Dear colleague,

The time for which a freshly etched germanium channel may wait before dielectric deposition follows from a law for the regrowth of its oxide and a limit on the oxide thickness. For a growth speed that falls exponentially with thickness, I derive below the thickness as a function of time, the permitted queue time, and the rule for spending that time in several ambients. I then show how two of your thickness readings fix the constants of the law, and I finish with numbers for a model channel.

## Premises

1. **Geometry.** The surface is planar and carries a laterally uniform oxide. Its thickness $X$, measured from the semiconductor to the outer surface, is treated as a continuous variable.

2. **Clock.** The time $t$ is counted from the end of the etch, and the queue ends when deposition starts. No oxide is removed during the queue, and the deposition leaves the thickness of the regrown layer unchanged.

3. **Growth law.** At fixed temperature and in a fixed ambient,
$$\frac{dX}{dt}=u\,e^{-X/L},\tag{1}$$
with constants $u>0$ and $L>0$. Thus $u$ is the growth speed on a bare surface, and $L$ is the added thickness that divides the speed by $e$.

4. **Initial state.** The etch leaves a thickness $X(0)=X_0\ge 0$. I call the surface bare when $X_0=0$.

5. **Acceptance.** The surface is accepted if $X\le X_m$ at the end of the queue, where the limit $X_m$ exceeds $X_0$. The permitted queue time is the largest $t$ for which this condition holds.

Equation (1) is a premise about the surface, and the results below are conditional on it. One model that yields it is growth controlled by a single thermally activated step whose barrier rises linearly with thickness, as $E_0+bX$ with $b>0$. With a prefactor $v$ independent of $X$, the temperature $T$ and Boltzmann's constant $k_B$, the Arrhenius law gives the speed

$$v\exp\left(-\frac{E_0+bX}{k_BT}\right)=v\,e^{-E_0/k_BT}\,e^{-bX/k_BT}.$$

This has the form (1) with $u=v\,e^{-E_0/k_BT}$ and $L=k_BT/b$. From here on I use (1) itself, with $u$ and $L$ as the parameters for the given temperature and ambient. It is convenient to define a time and a pure number,

$$\tau=\frac{L}{u},\qquad m=\frac{X_m}{L}.\tag{2}$$

The time $\tau$ is what the oxide would need to grow by $L$ if it kept its bare-surface speed, and $m$ is the thickness limit in units of $L$. All logarithms are natural.

## Integration of the growth law

The right side of (1) is positive, so $X$ increases strictly with time. To integrate the equation, introduce $y=e^{X/L}$. The chain rule and (1) give

$$\frac{dy}{dt}=\frac{1}{L}\,e^{X/L}\,\frac{dX}{dt}=\frac{1}{L}\,e^{X/L}\,u\,e^{-X/L}=\frac{u}{L}.\tag{3}$$

The two exponentials cancel, so $y$ advances at the constant rate $1/\tau$ whatever thickness has been reached. A function with a constant derivative is linear, and premise 4 supplies its initial value $y(0)=e^{X_0/L}$. Therefore

$$e^{X/L}=e^{X_0/L}+\frac{ut}{L}.\tag{4}$$

The right side is positive for $t\ge0$, so we may take the logarithm:

$$X(t)=L\ln\left(e^{X_0/L}+\frac{ut}{L}\right).\tag{5}$$

Every solution of (1) with the given initial thickness has to satisfy (4), so there is at most one. Conversely, (5) equals $X_0$ at $t=0$, and its derivative is $u/(e^{X_0/L}+ut/L)$, which by (4) is $u\,e^{-X/L}$. Hence (5) is the solution, and it exists for all $t\ge0$. On a bare surface $e^{X_0/L}=1$, and it reduces to

$$X(t)=L\ln\left(1+\frac{ut}{L}\right).\tag{6}$$

## The permitted queue time

Take the bare surface first. Because the exponential function is strictly increasing, the acceptance condition $X\le X_m$ is equivalent to $e^{X/L}\le e^{X_m/L}$. Inserting (4) with $X_0=0$ turns this into

$$1+\frac{ut}{L}\le e^{X_m/L}.$$

Subtract 1 from both sides and multiply by the positive quantity $L/u$. The condition becomes $t\le t_q$, with

$$\boxed{\,t_q=\frac{L}{u}\left[\exp\left(\frac{X_m}{L}\right)-1\right]=\tau\,(e^m-1).\,}\tag{7}$$

This is the permitted queue time. Every step was an equivalence, so every shorter wait meets the limit, a wait of $t_q$ ends at $X=X_m$, and every longer wait violates the limit.

We can reach (7) without first solving for $X(t)$. Since the thickness increases strictly, time may be regarded as a function of thickness, with $dt/dX=e^{X/L}/u$. Adding up the times needed for the successive slices of oxide gives

$$t_q=\int_0^{X_m}\frac{e^{X/L}}{u}\,dX=\frac{L}{u}\left(e^{X_m/L}-1\right).\tag{8}$$

Inside the interval of integration the integrand lies between $1/u$ and $e^m/u$, so

$$\frac{X_m}{u}<t_q<\frac{X_m}{u}\,e^m.$$

If you estimate the queue time from the initial speed, as $X_m/u$, you therefore obtain a time that is too short, by the factor $(e^m-1)/m$. This factor tends to 1 as $L\to\infty$ at fixed $u$ and $X_m$, which is the limit in which (1) describes growth at constant speed.

## In what sense the growth limits itself

Differentiating (6) gives the speed $u/(1+t/\tau)$. It has fallen to half its initial value at $t=\tau$ and tends to zero at long times. The thickness nevertheless has no upper bound, because the logarithm in (6) has none. The growth is thus self-limiting in the sense that it slows itself down, and it reaches any finite $X_m$ in the finite time (7).

The early and late stages can be bounded directly. For $s>0$ we have $1-s<1/(1+s)<1$, and integration from zero gives $s-s^2/2<\ln(1+s)<s$. With $s=t/\tau$, equation (6) then implies

$$ut\left(1-\frac{t}{2\tau}\right)<X<ut.$$

For $t\ll\tau$ the growth is linear, and it falls short of $ut$ by a fraction smaller than $t/2\tau$. For the late stage, factor $t/\tau$ out of the argument of the logarithm:

$$X=L\ln\frac{t}{\tau}+L\ln\left(1+\frac{\tau}{t}\right).$$

By the same inequality the last term lies between zero and $L\tau/t$. For $t\gg\tau$ your readings, plotted against $\ln t$, therefore approach a straight line of slope $L$, and each tenfold extension of the wait adds a thickness that approaches $L\ln 10$.

Two consequences bear on scheduling. First, the time $t_{1/2}$ at which half the permitted thickness has grown is given by (7) with $m$ replaced by $m/2$. Since $e^m-1=(e^{m/2}-1)(e^{m/2}+1)$,

$$\frac{t_{1/2}}{t_q}=\frac{1}{e^{m/2}+1}<\frac12.\tag{9}$$

A wafer that has used half of its thickness allowance has used less than half of its time allowance.

Second, suppose a wafer waits for $rt_q$ with $r>1$. Equations (6) and (7) give $e^{X/L}=1+r(e^m-1)$. Dividing by $e^m$ and taking the logarithm, we find the excess thickness

$$X-X_m=L\ln\left[r-(r-1)e^{-m}\right]<L\ln r.\tag{10}$$

An overrun by a given factor thus costs a thickness whose upper bound is set by $L$ and that factor, whatever the value of $u$.

## Oxide left by the etch

For $0<X_0<X_m$ the same inequality, applied to the full equation (4), gives the permitted time

$$t_r=\tau\left(e^{X_m/L}-e^{X_0/L}\right)=t_q-\tau\left(e^{X_0/L}-1\right).\tag{11}$$

The subtracted term is the time in which a bare surface would have grown to $X_0$. Residual oxide therefore acts as a clock that was started early. This follows from premise 3, in which the speed depends on the present thickness and not on how that thickness arose. The fraction of the bare-surface allowance that is lost is

$$\phi=1-\frac{t_r}{t_q}=\frac{e^{X_0/L}-1}{e^m-1}.\tag{12}$$

The function $e^{X/L}-1$ is strictly convex and vanishes at $X=0$, so between $0$ and $X_m$ it lies below its chord. At $X_0$ this says $e^{X_0/L}-1<(X_0/X_m)(e^m-1)$, or $\phi<X_0/X_m$. A residue takes a smaller share of the permitted time than of the permitted thickness.

## A queue in several ambients

Now let the wafer pass through successive stages $i=1,\dots,n$ of durations $\Delta t_i$, such as unloading, storage and loading. I extend premise 3 as follows: (1) holds in each stage with its own speed $u_i$, the length $L$ is the same in all stages, and the thickness is continuous at each change of ambient.

Because $L$ is common, the same variable $y=e^{X/L}$ serves throughout. By (3), stage $i$ raises it by $u_i\Delta t_i/L$, and the increments add:

$$e^{X/L}=e^{X_0/L}+\frac1L\sum_{i=1}^n u_i\,\Delta t_i.\tag{13}$$

The surface is accepted when the right side does not exceed $e^m$. Subtract 1 from both sides of that inequality and divide by the positive number $e^m-1$. The initial term becomes $\phi$, and each term of the sum becomes a ratio of two times:

$$\phi+\sum_{i=1}^n\frac{\Delta t_i}{t_{q,i}}\le1,\qquad t_{q,i}=\frac{L}{u_i}\,(e^m-1).\tag{14}$$

Here $t_{q,i}$ is the time that (7) would permit if a bare wafer spent its whole queue in ambient $i$. You can therefore keep a single account for the route. The residue uses the fraction $\phi$, each stage uses its duration divided by its own permitted time, and the fractions may add up to at most 1. The sum is unchanged by a permutation of its terms, so under the premise of a common $L$ the order of the stages does not affect the final thickness.

## Sensitivity to the parameters

To see how errors in $u$, $L$ and $X_m$ pass into the queue time, take the logarithm of (7):

$$\ln t_q=\ln L-\ln u+\ln(e^m-1).$$

The differential of the last term is $e^m\,dm/(e^m-1)=g(m)\,d\ln m$, where

$$g(z)=\frac{z}{1-e^{-z}}.\tag{15}$$

Since $d\ln m=d\ln X_m-d\ln L$, collecting terms gives

$$d\ln t_q=-\,d\ln u+g(m)\,d\ln X_m-\left[g(m)-1\right]d\ln L.\tag{16}$$

For $z>0$ the denominator of $g$ is positive and smaller than both $z$ and 1. Hence $g(z)>1$ and $g(z)>z$. The function is also strictly increasing, because

$$g'(z)=\frac{e^z\,(e^z-1-z)}{(e^z-1)^2}>0,$$

where the sign follows from $e^z>1+z$.

A small relative change of $u$ thus produces an equal and opposite relative change of $t_q$, whereas a small relative change of $X_m$ is amplified by a factor larger than $m$. An increase of $L$ at fixed $u$ shortens the queue time, since by (1) it raises the speed at every positive thickness.

These signs hold for all positive values of the parameters, so they also settle the case of finite uncertainties. If you know that $u\le u_+$ and $L\le L_+$, then the smallest queue time compatible with this knowledge is the one at the upper ends of both ranges:

$$t_{\min}=\frac{L_+}{u_+}\left(e^{X_m/L_+}-1\right).\tag{17}$$

A bare surface that waits no longer than $t_{\min}$ is accepted for every pair $u$, $L$ within those bounds.

## The constants from two readings

Suppose you start from a bare surface, keep the ambient fixed, and read thicknesses $X_1$ and $X_2$ at times $t_1$ and $t_2$, with $0<t_1<t_2$ and $0<X_1<X_2$. By (4), each reading satisfies $e^{X_j/L}-1=ut_j/L$ for $j=1,2$. Dividing one equation by the other eliminates $u$. With $\lambda=1/L$,

$$\frac{t_2}{t_1}=\frac{e^{\lambda X_2}-1}{e^{\lambda X_1}-1}\equiv Q(\lambda).\tag{18}$$

The differentiation that led to (16) now gives

$$\frac{d\ln Q}{d\ln\lambda}=g(\lambda X_2)-g(\lambda X_1)>0,$$

because $g$ is increasing. As $\lambda\to0$, l'Hôpital's rule gives $Q\to X_2/X_1$. As $\lambda\to\infty$, $Q$ grows without bound, since it exceeds $e^{\lambda(X_2-X_1)}$. The continuous function $Q$ therefore takes each value above $X_2/X_1$ once. Equation (18) has a single positive solution if $t_2/t_1>X_2/X_1$ and none otherwise. In words, two readings determine a finite positive $L$ when the thickness has grown less than in proportion to the time. The first reading then gives the speed,

$$u=\frac{L}{t_1}\left(e^{X_1/L}-1\right).\tag{19}$$

If you choose the second reading so that $X_2=2X_1$, the factorisation used for (9) reduces (18) to $t_2/t_1=e^{X_1/L}+1$. For $t_2>2t_1$ both constants then follow in closed form:

$$L=\frac{X_1}{\ln(t_2/t_1-1)},\qquad u=\frac{L}{t_1}\left(\frac{t_2}{t_1}-2\right).\tag{20}$$

Substituting (19) into (7) expresses the queue time through a reading:

$$t_q=t_1\,\frac{e^{X_m/L}-1}{e^{X_1/L}-1},\qquad \left.\frac{\partial\ln t_q}{\partial\ln L}\right|_{t_1,X_1,X_m}=g(X_1/L)-g(m).\tag{21}$$

This derivative differs from the coefficient in (16) because here the reading is held fixed, and $u$ changes together with $L$. For $X_1<X_m$ its magnitude is smaller than $g(m)-1$, and it goes to zero as $X_1$ approaches $X_m$. A reading taken near the thickness limit therefore makes the predicted queue time insensitive to an error in $L$.

## A thickness limit from the gate capacitance

To give $X_m$ a value, I take as the requirement that the regrown oxide may lower the capacitance of the gate insulator by at most a fraction $f$, with $0<f<1$. Let the deposited dielectric have thickness $d$ and relative permittivity $\kappa_d$, and let the regrown oxide have relative permittivity $\kappa_x$. Both layers are taken as uniform linear dielectrics, with no charge inside them or at their common interface.

By Gauss's law the electric displacement $D$ is then the same in both layers. The voltage across the pair is the sum of field times thickness, $D\,(d/\kappa_d+X/\kappa_x)/\varepsilon_0$, where $\varepsilon_0$ is the vacuum permittivity. The charge per area on the gate is $D$, so the insulator capacitance per area is

$$C(X)=\frac{\varepsilon_0}{d/\kappa_d+X/\kappa_x}.$$

Define $X_s=\kappa_x d/\kappa_d$, the oxide thickness that would halve this capacitance. The fractional loss relative to an oxide-free stack is

$$1-\frac{C(X)}{C(0)}=\frac{X}{X+X_s}.\tag{22}$$

It increases with $X$, and it does not exceed $f$ as long as $X(1-f)\le fX_s$. The thickness limit to be used in (7) is therefore

$$X_m=\frac{f}{1-f}\,\frac{\kappa_x}{\kappa_d}\,d.\tag{23}$$

## Illustration: a model germanium channel

Consider a planar germanium channel that is etched, held in a queue and then covered with a gate dielectric. All its growth and dielectric parameters are assumed, so the results belong to this model and are not measured properties of germanium. For the wait in air I assume $u$ = 0.001 nm/s and $L$ = 0.15 nm. For the stack I assume $d$ = 5 nm, $\kappa_d$ = 15 and $\kappa_x$ = 6. The permitted fractional loss of capacitance is set at $f$ = 0.2.

Equation (23) gives $X_m$ = 0.500 nm. By (2), $\tau$ = 2.50 min and $m$ = 3.33. For a bare surface, (7) then gives the permitted queue time in air,

**$t_q$ = 67.6 min.**

The estimate from the initial speed, $X_m/u$, is 8.33 min, shorter by a factor of 8.11. The course of the growth and of the capacitance loss follows from (6) and (22):

| Wait in air (min) | Thickness (nm) | Fractional loss | Accepted |
|---|---|---|---|
| 1 | 0.0505 | 0.0246 | yes |
| 10 | 0.241 | 0.108 | yes |
| 60 | 0.483 | 0.194 | yes |
| 240 | 0.686 | 0.255 | no |

By (9), half the permitted thickness is present after 10.7 min. By (10), a wafer that waits for $2t_q$ exceeds the limit by 0.101 nm.

The thickness $X$ on an initially bare surface is plotted against the wait in air on logarithmic axes, for $u$ = 0.001 nm/s and $L$ = 0.15 nm, together with the constant-speed estimate $ut$. The two curves agree for waits much shorter than $\tau$ = 2.50 min, and then the growth law (6) bends away below the straight line. The estimate reaches the limit $X_m$ after 8.33 min, whereas the oxide reaches it only at $t_q$ = 67.6 min, where the curve is so flat that a small change of the limit moves the crossing considerably.

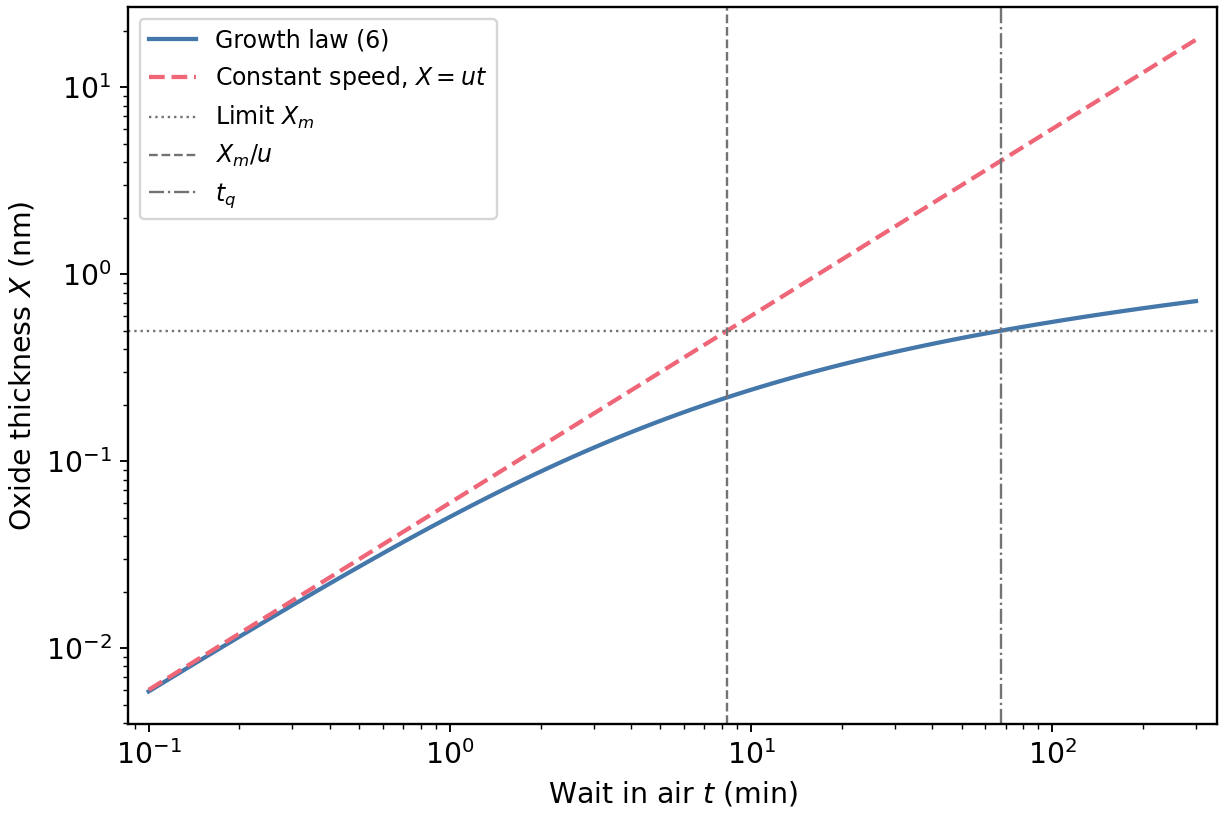

The amplification factor in (16) is $g(m)$ = 3.46. To first order, lowering the thickness limit by 1 percent shortens the queue time by 3.46 percent, and raising $L$ by 1 percent at fixed $u$ shortens it by 2.46 percent. With assumed upper bounds $u_+$ = 0.0012 nm/s and $L_+$ = 0.165 nm, equation (17) gives $t_{\min}$ = 45.2 min.

Finally, send the same channel, with the nominal $u$ and $L$, along a route of three stages. Assume that the etch leaves $X_0$ = 0.1 nm. The wafer spends 10 min in air at unloading, is stored in a purged container, and spends 5 min in air at loading. For the container I assume the same $L$ and a speed lower than in air by a factor of 20, so that its own permitted time is 22.5 hours. In the account (14), the residue uses the fraction 0.0351 and the two stages in air together use 0.222. This leaves the fraction 0.743 for storage, so you may keep the model wafer in the container for at most **16.7 hours**.